How much does the pressure-rise method underestimate hydrogen outgassing when the ion gauge and the walls pump?

Question

I want to measure the hydrogen release of a baked steel chamber with a volume of 0.02 m³ and an inner area of 0.5 m², held at 300 K. My plan is to close the valve to the pump, leave the ion gauge running and wait 3600 s. I would then take the volume times the pressure rise, divided by the waiting time, as the outgassing rate.

Suppose that the gauge and the walls take back part of the hydrogen in the meantime. How wrong is my number, and can I get the true rate from the same curve? I would like to see the simplest model that shows the effect, solved to the end.

Answer

If the true release Q is constant, the volume V starts from zero pressure, and gauge and walls together remove gas permanently with a constant pumping speed S, then after a time t your procedure returns Q multiplied by

f(x) = (1 − e^(−x))/x,   with x = St/V.

This factor is the fraction of the released molecules that are still in the gas when you take the reading. Under the same premises, the starting pressure and two later readings determine both S and Q.

1. Premises and conventions

Hydrogen is a well-mixed ideal gas at the wall temperature T. With N molecules in the gas, the pressure is p = NkT/V, where k is Boltzmann's constant. The gauge is taken to read this pressure correctly.

Fresh molecules enter the gas at a constant rate Γ that does not depend on p. The true release, expressed as a throughput, is Q = ΓkT. Hydrogen is counted in H₂ units wherever it sits.

A sink of pumping speed S removes the throughput Sp, which is SN/V molecules per second. The running gauge is one such sink, with a constant speed S_g. The wall is another. A Maxwellian gas of molecules of mass m strikes unit area at the rate (N/V)v̄/4, where v̄ = √(8kT/(πm)) is the mean speed. If each impact ends in capture with a constant probability s, a wall of area A has the speed

S_w = sAv̄/4.

The two removal rates add, so the total speed is S = S_g + S_w.

The valve closes at t = 0, when the pressure is p₀. Your estimate is the volume times the mean slope:

Q_est = V[p(t) − p₀]/t.   (1)

2. The smallest model: two states

With the gas as the single state of a molecule, nothing could be lost and (1) would return Q. A bias therefore needs a second state, "captured". Let each gas molecule pass into it independently, with probability 1/τ per unit time, where τ = V/S, and let no molecule come back. With M captured molecules,

dN/dt = Γ − N/τ,
dM/dt = N/τ.   (2)

Start with N = M = 0. The first equation can be written d(Ne^(t/τ))/dt = Γe^(t/τ), and integration gives

N = Γτ(1 − e^(−t/τ)),   M = Γt − N.

Multiplying N by kT/V and using Γτ·kT/V = Q/S gives the pressure:

p(t) = (Q/S)(1 − e^(−St/V)).   (3)

It starts with the slope Q/V and approaches the plateau Q/S, at which capture balances release. Inserting (3) into (1) with p₀ = 0 gives

Q_est/Q = N/(N + M) = (1 − e^(−x))/x = f(x),   x = t/τ = St/V.   (4)

The shortfall 1 − f is thus the captured share M/(N + M) of all the hydrogen released since the valve closed.

The factor can be written as an integral,

f(x) = ∫₀¹ e^(−xy) dy,

which shows that it falls steadily from 1 as x grows. Its series begins 1 − x/2 + x²/6. For x > 0, the inequalities 1 − xy < e^(−xy) < 1 inside the integral and 1 − e^(−x) < 1 in (4) give

1 − x/2 < f(x) < 1   and   f(x) < 1/x.   (5)

Three consequences follow. First, the relative shortfall stays below a chosen tolerance ε if t ≤ 2ετ. Second, at large x the estimate tends to (Q/S)·V/t, the plateau pressure times the volume divided by however long you waited. Third, Q does not appear in f, so a further bake that lowers Q and leaves S unchanged does not reduce the relative error.

3. Numbers

Take your V, A and T, and a molecular mass of 2.016 amu. The following three values are assumed parameters of the model, so the results describe this model chamber:

• release per unit area: 10⁻¹⁰ Pa·m³/(s·m²), with no release from the gauge
• gauge speed: S_g = 10 cm³/s
• capture probability per wall impact: s = 10⁻⁷

The true release is then Q = 5.00 × 10⁻¹¹ Pa·m³/s, or Γ = 1.21 × 10¹⁰ molecules per second. The mean speed is 1780 m/s, and each molecule strikes the wall (v̄/4)(A/V) = 1.11 × 10⁴ times per second. This gives S_w = 22.2 cm³/s, so the wall is the larger of the two sinks. The total speed is S = 32.2 cm³/s, the time constant is τ = 621 s, and the plateau lies at 1.55 × 10⁻⁶ Pa.

t (s) | x | Qt/V, the rise without sinks (Pa) | p from (3) (Pa) | Q_est/Q
60 | 0.0966 | 1.50 × 10⁻⁷ | 1.43 × 10⁻⁷ | 0.953
300 | 0.483 | 7.50 × 10⁻⁷ | 5.95 × 10⁻⁷ | 0.793
600 | 0.966 | 1.50 × 10⁻⁶ | 9.62 × 10⁻⁷ | 0.641
1800 | 2.90 | 4.50 × 10⁻⁶ | 1.47 × 10⁻⁶ | 0.326
3600 | 5.79 | 9.00 × 10⁻⁶ | 1.55 × 10⁻⁶ | 0.172

Your planned wait returns 8.60 × 10⁻¹² Pa·m³/s, less than a fifth of the true release. For a tolerance ε = 0.05, solving f(x) = 1 − ε gives x = 0.103, or a longest wait of 64.3 s. The sufficient condition from (5) gives 62.1 s.

Keeping the gauge off during the wait, with an instantaneous reading at the end, reduces S to S_w. The factor at 3600 s then rises from 0.172 to 0.246, and the remaining bias is due to the wall.

4. Starting from a finite pressure

In terms of pressure, the first of equations (2) reads

V dp/dt = Q − Sp.   (6)

Its solution for any starting pressure is

p(t) = Q/S − (Q/S − p₀)e^(−St/V),   (7)

and (1) becomes

Q_est = (Q − Sp₀)·f(x).

Suppose that the chamber was in a steady state with an external pump of speed S_p before you closed the valve, and that closing it changes none of Q, S and V. Then p₀ = Q/(S_p + S), and

Q_est/Q = [S_p/(S_p + S)]·f(x).

The first factor persists as t → 0, because the internal sinks are already removing Sp₀ when the valve closes. For an assumed S_p = 0.01 m³/s, the starting pressure is 4.98 × 10⁻⁹ Pa and this factor is 0.9968.

5. Recovering the true release

By (6), a plot of V dp/dt against p is a straight line with slope −S and intercept Q at p = 0. The same information is contained in equally spaced readings. Choose an interval t₁ and let dₙ be the pressure increase during the nth interval. Equation (7) gives

dₙ = (Q/S − p₀)(1 − r)·r^(n−1),   r = e^(−St₁/V).

The increments form a geometric progression. For p₀ < Q/S the first two determine both unknowns:

r = d₂/d₁,
S = −(V/t₁) ln r,
Q = S[p₀ + d₁/(1 − r)].   (8)

With t₁ = 600 s and the starting pressure of section 4, the model chamber gives d₁ = 9.589 × 10⁻⁷ Pa and d₂ = 3.651 × 10⁻⁷ Pa. Their ratio is r = 0.3807. Equations (8) return S = 32.2 cm³/s and Q = 5.00 × 10⁻¹¹ Pa·m³/s, the values that went in. The split of S between gauge and wall is not needed for this.

6. Comparison with the general statement

Now allow any number of states. Keep the constant release and the empty start, and require that the molecules move between states independently, at rates that do not change with time. Let G(u) be the probability that a molecule released a time u ago is in the gas, whatever happened to it in between. Adding up the contributions of all release times gives N(t) = Γ∫₀ᵗ G(u) du. The ratio B = Q_est/Q is therefore

B(t) = (1/t) ∫₀ᵗ G(u) du.   (9)

Since G is a probability, B cannot exceed 1.

For any number of permanent sinks of constant speeds Sᵢ acting on the same well-mixed gas, dG/du = −(ΣSᵢ/V)G with G(0) = 1. Then G = e^(−u/τ) with S = ΣSᵢ, and (9) reproduces (4). The two-state model thus gives the general result for permanent sinks without approximation, since all captured states can be merged into one.

The converse holds too. If B(t) = f(t/τ) at all times, then ∫₀ᵗ G du = τ(1 − e^(−t/τ)), and differentiation gives G(t) = e^(−t/τ). The factor f is equivalent to exponential survival in the gas.

7. A third state: a wall that gives hydrogen back

To see what the premise of permanent capture contributes, keep the gauge as a permanent sink, but let a molecule held on the wall return with a constant probability b per unit time. Write a = S_w/V and g = S_g/V, and let W(u) be the probability of being on the wall. Returning molecules are not counted in Q. Then

dG/du = −(a + g)G + bW,
dW/du = aG − bW,

with G(0) = 1 and W(0) = 0. Solutions proportional to e^(−λu) require λ² − (a + g + b)λ + gb = 0, so

λ± = [a + g + b ± √((a + g − b)² + 4ab)]/2.

The starting values select

G = w·e^(−λ₊u) + (1 − w)·e^(−λ₋u),
W = a(e^(−λ₋u) − e^(−λ₊u))/(λ₊ − λ₋),

where w = (λ₊ − b)/(λ₊ − λ₋). The quadratic takes the negative value −ab at λ = b, so b lies between the roots and 0 < w < 1. Equation (9) gives

B(t) = w·f(λ₊t) + (1 − w)·f(λ₋t).   (10)

As b → 0, λ₊ tends to a + g = 1/τ and w tends to 1, which recovers (4). At u = 0 the first derivative of G is −(a + g) and the second is (a + g)² + ab. The short-time series of B therefore shares the term −x/2 with f, and the difference B − f begins with abt²/6.

The two-state formula also bounds (10) from both sides. Since W > 0 for u > 0, the equation for G gives G > e^(−(a+g)u). Adding the equations for G and W and integrating gives dN/dt = Γ(1 − W) − gN, which is the equation for the gauge alone with a weakened source. Hence, for t > 0,

f(St/V) < B(t) < f(S_g t/V).   (11)

Take an assumed mean residence time on the wall of 1/b = 1000 s. Then 1/λ₊ = 416 s, 1/λ₋ = 4800 s and w = 0.639.

t (s) | permanent wall capture, f(St/V) | returning wall, B | gauge alone, f(S_g t/V)
60 | 0.953 | 0.954 | 0.985
300 | 0.793 | 0.805 | 0.929
600 | 0.641 | 0.678 | 0.864
1800 | 0.326 | 0.447 | 0.659
3600 | 0.172 | 0.328 | 0.464

The integral of G over all u is w/λ₊ + (1 − w)/λ₋ = 1/g. The plateau therefore moves up to Q/S_g = 5.00 × 10⁻⁶ Pa, where the wall returns as much as it captures.

How much of the true release does your estimate retain as the wait grows? The plot shows Q_est/Q against the waiting time for the three cases of the table, starting from zero pressure, with V = 0.02 m³, S_g = 10 cm³/s, S_w = 22.2 cm³/s and 1/b = 1000 s. The curve for the returning wall follows that for permanent capture at first and then moves toward that for the gauge alone, staying between them as (11) requires, and at your planned 3600 s all three lie below one half.

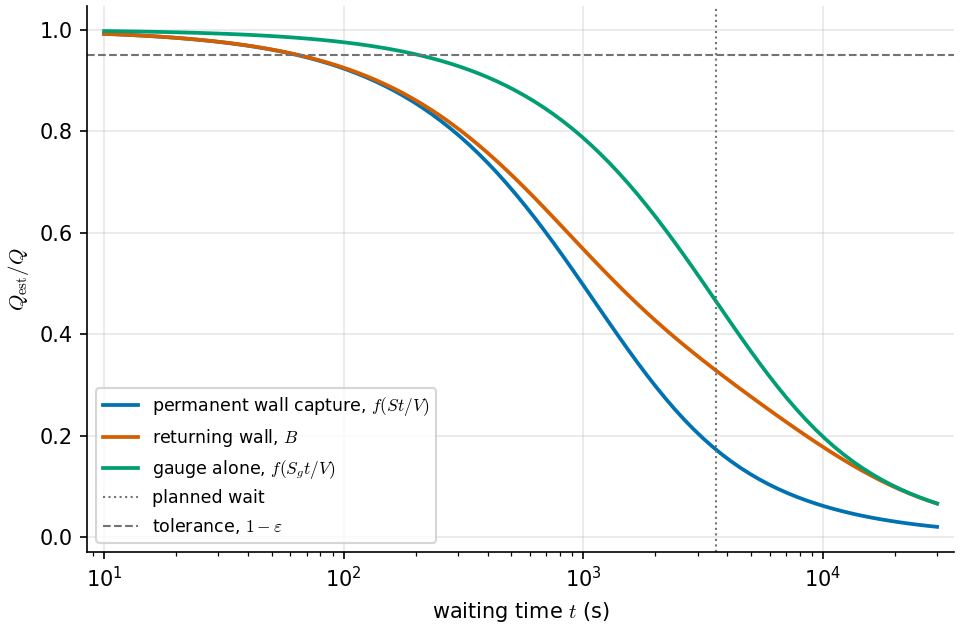

8. Telling the two cases apart

In the three-state model the increments are

dₙ = C₊r₊^(n−1) + C₋r₋^(n−1),

with r± = e^(−λ±t₁), C₊ = (Q/V)w(1 − r₊)/λ₊ and C₋ = (Q/V)(1 − w)(1 − r₋)/λ₋. Multiplying out gives

d₁d₃ − d₂² = C₊C₋(r₊ − r₋)² > 0,

whereas this combination vanishes for the geometric progression of section 5. With t₁ = 600 s, the returning wall gives d₂/d₁ = 0.560 and d₃/d₂ = 0.746, while permanent capture gives 0.381 for both. Applying (8) to the returning wall would yield 0.893 of the true release, compared with 0.678 from the uncorrected slope over the first interval.

So record p₀ and three equally spaced readings after it. Constant release into a well-mixed gas with permanent sinks of constant speed requires d₂/d₁ = d₃/d₂, and under those premises (8) gives the true release. If the two ratios differ by more than the errors of the readings allow, at least one of those premises is violated in your chamber.